# Choosing a hopping for one-way edge channels

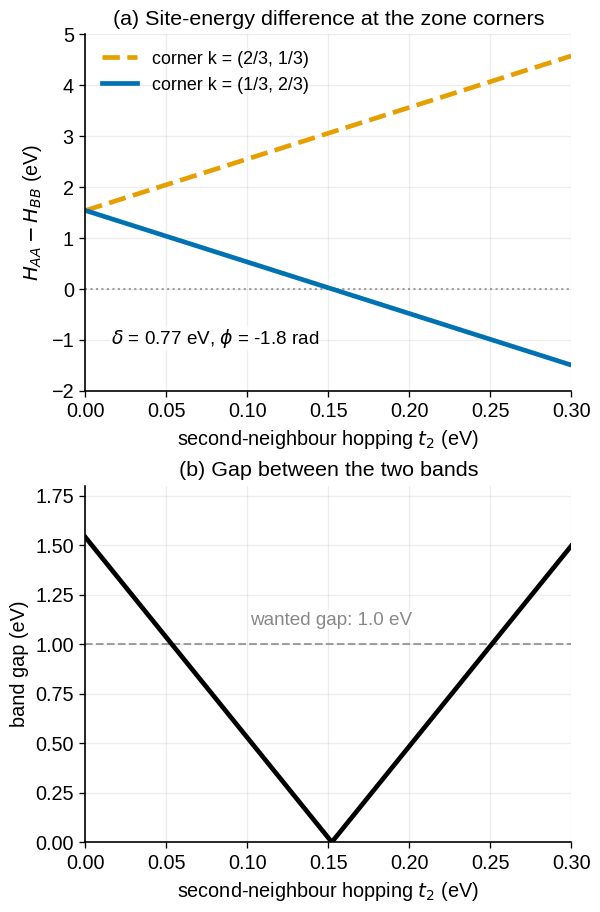

A tight-binding model describes a honeycomb sheet whose A and B sites have energies $+\delta$ and $-\delta$. Electrons also hop between second neighbours, with strength $t_2$ and phase $\phi$. $H_{AA}$ and $H_{BB}$ are the resulting diagonal energies at wavevector $k$. At the zone corners A and B do not couple, so each band there lives on one kind of site.

You want a sheet with its lower band filled, a gap of 1.0 eV, and one-way conducting channels along its edges. Such channels require a nonzero Chern number $C$, an integer belonging to the filled band. At $t_2=0$, $C=0$. It can change only where the gap closes, and a linear band touching at a single corner changes it by $\pm1$.

1. Which $t_2$ do you choose?
2. Your $t_2$ may be off by 0.02 eV either way. What range of gaps must you accept, and are the channels safe?

## Solution

**1.** In panel (b), the black curve meets the dashed line twice, so the gap alone cannot settle the choice. The left-hand crossing is connected to $t_2=0$ without a gap closing, so it keeps $C=0$ and has no one-way channels.

The right-hand crossing lies beyond the closing. Panel (a) shows that only the blue line passes through zero there; the orange line stays far above it. One corner has closed, so $|C|=1$. Choose the right-hand crossing, **$t_2\approx0.25$ eV**.

The sign of the blue line shows what has changed: at that corner the filled state now sits on A sites, while at the orange corner it still sits on B.

**2.** On the right-hand branch, the gap grows from zero near $t_2=0.15$ eV to about 1.5 eV at 0.30 eV. The slope is

$$\frac{1.5}{0.30-0.15}\approx10.$$

An error of 0.02 eV therefore shifts the gap by about 0.2 eV: expect **0.8 to 1.2 eV**. The channels are safe, since $t_2$ would have to fall by about 0.10 eV to reach the closing, five times the stated error.